# The second-harmonic probe signal and its finite-modulation error

## What is measured

**Lecturer:** Bias a probe at $V(t)=V_0+v\cos\omega t$, with peak amplitude $v>0$, and write $\theta=\omega t$. Call the interval from $V_0-v$ to $V_0+v$ the swing. Let $I(V)$ be the collected electron current, counted positive, and let primes on $I$ denote derivatives with respect to $V$. We assume that the plasma, including its potential $V_p$, is stationary and undisturbed by the probe, that the full modulation appears across the probe sheath, and that the current follows the static characteristic at every instant. The current is then even and periodic in $\theta$, so it has a cosine series. The coefficient of $\cos2\theta$ is

$$A_2=\frac{2}{\pi}\int_0^\pi I(V_0+v\cos\theta)\cos2\theta\,d\theta .\tag{1}$$

This is a peak amplitude; the root-mean-square current at $2\omega$ is $|A_2|/\sqrt2$.

**Student:** But I want the electron energy distribution, and I don't see it in (1).

**Lecturer:** It enters through the Druyvesteyn relation. Take an isotropic distribution $F(\varepsilon)$, normalised so that its integral over the energy $\varepsilon$ is the electron density $n_e$. Take a convex, fully absorbing probe of area $S$, with a collisionless sheath in which the retarding potential is monotonic. Then, for $V<V_p$,

$$I''(V)=\frac{e^3S\,F(\varepsilon)}{2\sqrt{2m_e\varepsilon}},\qquad \varepsilon=e(V_p-V),$$

where $e$ is the elementary charge and $m_e$ the electron mass. Our task is to find how $A_2$ is related to $I''$.

For a Maxwellian, with the temperature $T_e$ expressed in volts so that $eT_e$ is the thermal energy, the retarded current is

$$I(V)=I_s\,e^{(V-V_p)/T_e},\qquad I_s=e\,n_eS\sqrt{\frac{eT_e}{2\pi m_e}} .\tag{2}$$

An $e$ carrying a voltage ratio or another dimensionless variable as its exponent is the base of natural logarithms. Write $U=V_p-V_0$ for the mean retarding voltage, $I_e=I(V_0)$ for the unmodulated current and $a=v/T_e$ for the modulation depth. We require $v<U$, so that electrons are retarded throughout the swing.

**Student:** The probe also collects ions, and it has a capacitance. Those currents reach the meter too.

**Lecturer:** We take the positive-ion current to be linear in $V$ across the swing, and the capacitance to be constant. A linear current gives a constant and a term at $\omega$. The displacement current of a constant capacitance is at $\omega$ as well. Neither contributes at $2\omega$. We will bound the negative-ion term once we have the formula for it.

## First route: expand in powers and sort the harmonics

**Lecturer:** Suppose that the Taylor series of $I$ about $V_0$ converges to $I$ on an open interval containing the swing. Then

$$I(V_0+v\cos\theta)=\sum_{n=0}^\infty\frac{v^n}{n!}\,I^{(n)}(V_0)\cos^n\theta .$$

A power series converges uniformly on a closed interval inside its interval of convergence, so we may extract the second harmonic term by term.

**Student:** Then the quadratic term settles it. Since $\cos^2\theta=\tfrac12+\tfrac12\cos2\theta$, it gives $v^2I''/4$. The quartic term belongs to the fourth harmonic.

**Lecturer:** Part of it does. Square your identity:

$$\cos^4\theta=\tfrac38+\tfrac12\cos2\theta+\tfrac18\cos4\theta .$$

The quartic term, $v^4I''''\cos^4\theta/24$, therefore puts $v^4I''''/48$ at $2\omega$. It has the same frequency as the term you want, so a frequency filter cannot separate the two.

For a general power, use the binomial theorem:

$$\cos^n\theta=2^{-n}\sum_{j=0}^n\binom nj e^{i(n-2j)\theta}.$$

The second harmonic needs $n-2j=\pm2$, which is impossible for odd $n$ and for $n=0$. For $n=2k+2$ with $k\ge0$, the terms $j=k$ and $j=k+2$ qualify, and their binomial coefficients are equal. Together they give

$$\frac{2}{2^{2k+2}}\,\frac{(2k+2)!}{k!\,(k+2)!}\cos2\theta .$$

The factorial in the numerator cancels the one in the Taylor coefficient, leaving

$$A_2=2\sum_{k=0}^\infty\frac{(v/2)^{2k+2}}{k!\,(k+2)!}\,I^{(2k+2)}=\frac{v^2}{4}I''+\frac{v^4}{48}I''''+\frac{v^6}{1536}I^{(6)}+\cdots,\tag{3}$$

with all derivatives taken at $V_0$. Define the inferred second derivative as the value you would get by keeping the first term alone:

$$D=\frac{4A_2}{v^2}=I''+\frac{v^2}{12}I''''+\frac{v^4}{384}I^{(6)}+\cdots .\tag{4}$$

**Student:** That expresses my error through derivatives I know even less about than $I''$.

**Lecturer:** For the Maxwellian we know them all. Equation (2) gives $I^{(n)}(V_0)=I_e/T_e^n$. The modified Bessel function of the first kind and order two, which I write $\mathcal I_2$ to distinguish it from a current, has the series

$$\mathcal I_2(a)=\sum_{k=0}^\infty\frac{(a/2)^{2k+2}}{k!\,(k+2)!}.$$

That is the sum appearing in (3), so

$$A_2=2I_e\,\mathcal I_2(v/T_e),\tag{5}$$

with no truncation. Divide $D$ by the true value $I''=I_e/T_e^2$:

$$\frac{D}{I''}=G(a)=\frac{8\,\mathcal I_2(a)}{a^2}=1+\frac{a^2}{12}+\frac{a^4}{384}+\cdots .\tag{6}$$

The inferred second derivative is too large, at leading order by the fraction $v^2/(12T_e^2)$.

**Student:** "At leading order" is no guarantee. What if I set $v$ equal to $T_e$?

**Lecturer:** Then bound the rest of the series. All terms in (6) are positive. Number them from $k=0$; the ratio of term $k+1$ to term $k$ is $a^2/[4(k+1)(k+3)]$. From $k=1$ onward this is at most $a^2/32$, so comparison with a geometric series gives

$$\frac{a^2}{12}<G-1<\frac{a^2/12}{1-a^2/32},\qquad 0<a^2<32 .$$

At $a=1$ the excess must lie between 8.33 and 8.60 percent. The Bessel function gives 8.598 percent.

## Second route: integrate by parts

**Student:** You assumed infinitely many derivatives and a convergent series. A distribution with a sharp edge has neither, yet the probe would still deliver a second harmonic.

**Lecturer:** Then start again from (1), without using any result of the first route. Assume that $I$ and $I'$ are continuous across the swing and that $I''$ is bounded and piecewise continuous there.

Write $\cos2\theta$ as the derivative of $\sin\theta\cos\theta$ and integrate by parts. The boundary term vanishes because $\sin\theta$ is zero at both ends. The $\theta$ derivative of $I(V_0+v\cos\theta)$ is $-v\sin\theta\,I'$, and its minus sign cancels that of the integration by parts:

$$A_2=\frac{2v}{\pi}\int_0^\pi I'(V_0+v\cos\theta)\,\sin^2\theta\cos\theta\,d\theta .$$

Now $\sin^2\theta\cos\theta$ is the derivative of $\tfrac13\sin^3\theta$, which also vanishes at both ends. A second integration by parts gives

$$A_2=\frac{2v^2}{3\pi}\int_0^\pi I''(V_0+v\cos\theta)\,\sin^4\theta\,d\theta .$$

Multiply by $4/v^2$ and substitute $u=\cos\theta$:

$$D=\int_{-1}^{1}W(u)\,I''(V_0+vu)\,du,\qquad W(u)=\frac{8}{3\pi}\,(1-u^2)^{3/2}.\tag{7}$$

**Student:** That looks like an average, but you haven't shown that the weights add up to one.

**Lecturer:** Use the Wallis integrals. Over $0\le\theta\le\pi$, the integrals of $\sin^4\theta$, $\sin^6\theta$ and $\sin^8\theta$ are $3\pi/8$, $5\pi/16$ and $35\pi/128$. The first shows that $W$ integrates to one. Let angle brackets denote an average with weight $W$. Since $u^2=1-\sin^2\theta$,

$$\langle u^2\rangle=\frac{8}{3\pi}\left(\frac{3\pi}{8}-\frac{5\pi}{16}\right)=\frac16,$$

$$\langle u^4\rangle=\frac{8}{3\pi}\left(\frac{3\pi}{8}-\frac{5\pi}{8}+\frac{35\pi}{128}\right)=\frac1{16}.$$

The odd moments vanish because $W$ is even. So $D$ is the true $I''$ averaged with a non-negative weight centred on $V_0$, whose root-mean-square width in voltage is $v/\sqrt6$.

**Student:** And where is the $1/48$ now?

**Lecturer:** In the second moment. Add the premise that $I^{(6)}$ is continuous across the swing, with magnitude at most $M_6$. Taylor's theorem with remainder gives

$$I''(V_0+vu)=I''+vu\,I'''+\frac{v^2u^2}{2}I''''+\frac{v^3u^3}{6}I^{(5)}+r(u),\qquad |r|\le\frac{M_6v^4u^4}{24}.$$

On averaging, the odd terms drop out, the quadratic term becomes $v^2I''''/12$, and the remainder is at most $M_6v^4/384$ in magnitude. Multiplying by $v^2/4$ gives

$$\left|A_2-\frac{v^2}{4}I''-\frac{v^4}{48}I''''\right|\le\frac{M_6\,v^6}{1536}.\tag{8}$$

These are the coefficients of (3), obtained from the moments of $W$ and accompanied by an error bound.

**Student:** If you now expand the exponential and recognise the Bessel series, you will have repeated the first route.

**Lecturer:** We can find the Maxwellian result from a differential equation instead. For (2), $I''(V_0+vu)=I''(V_0)\,e^{au}$, so (7) gives

$$G(a)=\frac{D}{I''}=\int_{-1}^1W(u)\,e^{au}\,du,\qquad G(0)=1 .$$

Each derivative with respect to $a$ brings down a factor $u$. Hence

$$G-\frac{d^2G}{da^2}=\int_{-1}^1(1-u^2)\,W\,e^{au}\,du .$$

The function $(1-u^2)W$ vanishes at $u=\pm1$, and its derivative is $-5uW$. Integration by parts turns the right side into $(5/a)\,dG/da$, so

$$\frac{d^2G}{da^2}+\frac5a\frac{dG}{da}-G=0 .\tag{9}$$

Put $y=a^2G/8$, which is $A_2/(2I_e)$. Substitution in (9) gives

$$a^2\frac{d^2y}{da^2}+a\frac{dy}{da}-(a^2+4)\,y=0,$$

the modified Bessel equation of order two. Its solutions that stay finite at $a=0$ are multiples of $\mathcal I_2(a)$, which starts as $a^2/8$. Because $G(0)=1$, our $y$ also starts as $a^2/8$, so the multiple is one. Thus $A_2=2I_e\,\mathcal I_2(a)$, which is (5).

The leading error follows from (9) directly. The integral for $G$ is smooth and even in $a$, so write $G=1+\kappa a^2+O(a^4)$. As $a\to0$, equation (9) becomes $2\kappa+10\kappa-1=0$, and $\kappa=1/12$.

## What each route assumes

**Student:** The answers agree, but both began with the same picture of the probe. Their agreement can't confirm that picture.

**Lecturer:** Correct: it checks the mathematics. Both routes assume a purely sinusoidal voltage across the sheath, a stationary, undisturbed plasma, and a single-valued characteristic that the current follows instantaneously. Both need the Druyvesteyn conditions to turn $I''$ into a distribution. Both need $v<U$ to use (2) throughout the swing. They differ in what they ask of the function $I$.

| | First route | Second route |
|---|---|---|
| Premise on $I$ | Its Taylor series converges to it on an open interval containing the swing | $I$ and $I'$ continuous, $I''$ bounded and piecewise continuous across the swing |
| General result | The infinite series (3) | The weighted average (7) |
| Source of the $1/48$ | The second harmonic of $\cos^4\theta$ | The second moment of $W$; the bound (8) also needs a continuous $I^{(6)}$ |
| Source of the Bessel function | Its power series | Its differential equation and its behaviour at $a=0$ |

**Student:** Is there a case in which that difference changes the answer?

**Lecturer:** Take your sharp edge. Let there be no electrons above the energy $e(V_p-V_c)$, so that $I=0$ for $V<V_c$. Over the remainder of the swing let $I=\tfrac12B(V-V_c)^2$, with $B$ a positive constant. Then $I''$ jumps from zero to $B$ at $V_c$. Choose $V_0=V_c-v/2$.

Every derivative vanishes at $V_0$, so the series (3) sums to zero. But that Taylor series does not represent $I$ above $V_c$, and the premise of the first route is violated. The premise of the second route holds, and (7) gives

$$D=B\int_{1/2}^1W\,du=B\left(\frac13-\frac{3\sqrt3}{8\pi}\right).$$

The bracket is 0.127. The instrument reports that fraction of the step at an energy where there are no electrons.

**Student:** Then can I count on the error being positive for any distribution?

**Lecturer:** No. Since $W$ is even, (7) is an average of the pair means $\tfrac12[I''(V_0+vu)+I''(V_0-vu)]$. If $I''$ is convex across the swing, each pair mean is at least $I''(V_0)$, and so is $D$. If $I''$ is concave, the inequality reverses. The Maxwellian reading is too large because an exponential is convex.

Equation (7) also weakens the Maxwellian premise. It involves $I''$ within the swing and nowhere else. So (6) holds whenever $I''$ is proportional to $e^{V/T_e}$ across the swing, whatever the distribution does at other energies.

## The tail in a chlorine etcher

**Student:** If the error goes as $v^2$, I can make $v$ tiny and forget about it.

**Lecturer:** The signal goes as $v^2$ too. Suppose that each reading of $A_2$ carries an additive error of zero mean and root-mean-square value $\sigma$, independent of $v$ and $V_0$. The noise in $D$ is then $4\sigma/v^2$. Relative to $I''=I_e/T_e^2$ it is $4s/a^2$, where $s=\sigma/I_e$. Because the noise has zero mean, the cross term with the systematic excess averages away, and the mean-square relative error of $D$ is

$$\Delta^2=(G-1)^2+\frac{16s^2}{a^4}.\tag{10}$$

Take a model chlorine etching plasma with Maxwellian electrons at 2 eV, so that $T_e$ is 2 V. Assume an electron density of 10¹⁶ m⁻³, a probe area of 5 mm² and a noise $\sigma$ of 2 nA. The figures that follow belong to this model. Equation (2) gives a current $I_s$ of 1.90 mA. At a retarding voltage of 16 V in the tail, $I_e$ has fallen to 636 nA, and $s$ is 0.00315. Equations (5), (6) and (10) then give:

| $v$ (V) | $A_2$ (nA) | $a^2/12$ (%) | $G-1$ (%) | Noise $4s/a^2$ (%) | $\Delta$ (%) |
|---|---|---|---|---|---|
| 0.5 | 9.99 | 0.521 | 0.522 | 20.1 | 20.1 |
| 1 | 40.6 | 2.08 | 2.10 | 5.03 | 5.45 |
| 2 | 173 | 8.33 | 8.60 | 1.26 | 8.69 |
| 4 | 876 | 33.3 | 37.8 | 0.315 | 37.8 |

Noise is the larger error in the first two rows, and the modulation excess is the larger in the last two.

**Student:** Then which amplitude should I choose?

**Lecturer:** Replace $G-1$ in (10) by its leading term:

$$\Delta^2\simeq\frac{a^4}{144}+\frac{16s^2}{a^4}.$$

The product of the two terms is $s^2/9$, independent of $a$, so their sum is least when each equals $s/3$. This gives

$$v_{\rm opt}=T_e\,(48s)^{1/4},\qquad \Delta_{\min}=\sqrt{\frac{2s}{3}} .\tag{11}$$

In our model the best amplitude is 1.25 V and the least error is 4.58 percent. Minimising (10) numerically with the full Bessel function gives 1.24 V and 4.61 percent. At the amplitude (11), the weight $W$ averages over a root-mean-square energy width of 0.509 eV.

The plot below shows the total error $\Delta$ from (10), its noise part and its modulation part against $v$, with $T_e$ held at 2 V, $U$ at 16 V and $\sigma$ at 2 nA. The noise falls and the excess $G-1$ rises as $v$ grows, and $\Delta$ is least near their crossing, at 1.24 V. There it almost touches the horizontal line, which marks the leading-order estimate $\Delta_{\min}$ of (11).

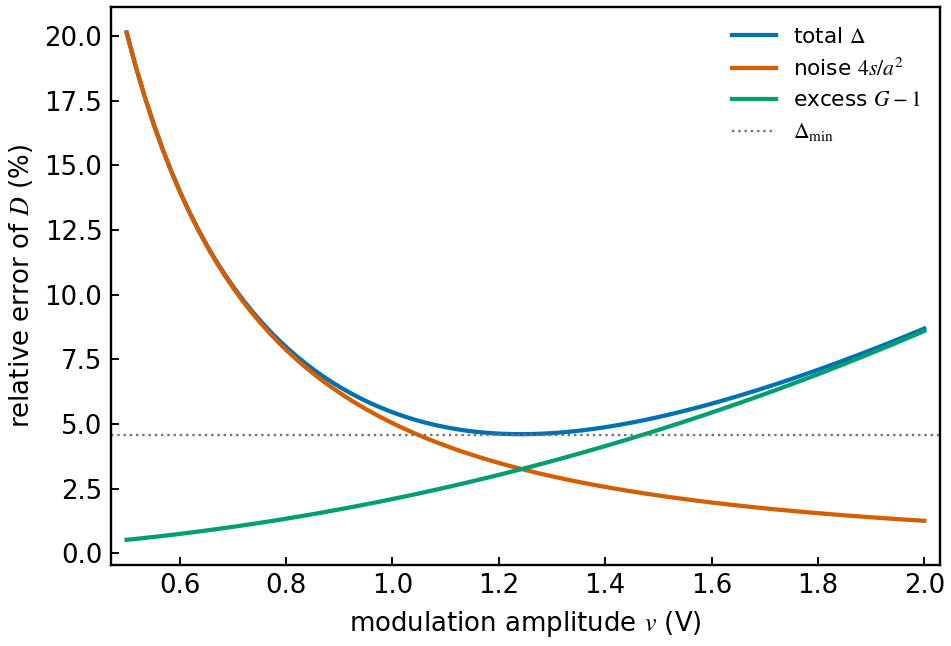

Further into the tail, $s=(\sigma/I_s)\,e^{U/T_e}$ grows. Setting $\Delta_{\min}$ equal to a tolerance $\eta$ gives the largest usable retarding voltage, at the same leading order:

$$U_{\max}=T_e\ln\frac{3\eta^2I_s}{2\sigma}.$$

For a tolerance of 10 percent the model reaches electron energies of 19.1 eV. Halving the noise extends that by $eT_e\ln2$, which is 1.39 eV.

**Student:** You still owe me the negative ions. If they are cold, their modulation depth is large, and so is their factor $G$. They could swamp the electrons.

**Lecturer:** Treat them as a second retarded Maxwellian obeying (2), with density $n_-$, mass $M$ and temperature $T_-$. Since $W$ has unit weight and $u\le1$, the integral for $G$ gives $G(v/T_-)\le e^{v/T_-}$. Their contribution $D_-$ to the reading, relative to the electrons' $I''$, therefore obeys

$$\frac{D_-}{I''}\le\frac{n_-}{n_e}\sqrt{\frac{m_e}{M}}\left(\frac{T_e}{T_-}\right)^{3/2}\exp\left(\frac{U}{T_e}-\frac{U-v}{T_-}\right).$$

The bound is controlled by $U-v$, the smallest barrier reached during the swing. Take Cl⁻ ions of mass 35 amu, with an assumed density ratio $n_-/n_e$ of 10 and an assumed $T_-$ of 0.1 V. At the largest amplitude in the table the bound is 8.1 × 10⁻⁴⁹, and it falls as $v$ is reduced. It is below every error listed there.

**Student:** Then one objection remains. If I know $G$, why not use a large amplitude and divide it out?

**Lecturer:** You can, provided that $I''$ is a single exponential over all the voltages your swings cover. Then $G$ does not depend on $V_0$, and

$$\frac{d\ln D}{dV_0}=\frac1{T_e}.$$

The slope gives the temperature free of modulation error. A density inferred from the height of the curve is too large by the factor $G(v/T_e)$, and division removes that excess. The optimum (11) refers to the uncorrected reading.

If the purpose is to find out whether the tail is exponential, however, that premise is not available. What you have measured is then the average (7), over electron energies within $ev$ of $eU$. Dividing it by $G$ would not remove the signal that our sharp edge produced beyond its cutoff; reducing $v$ until the swing stays clear of the edge would.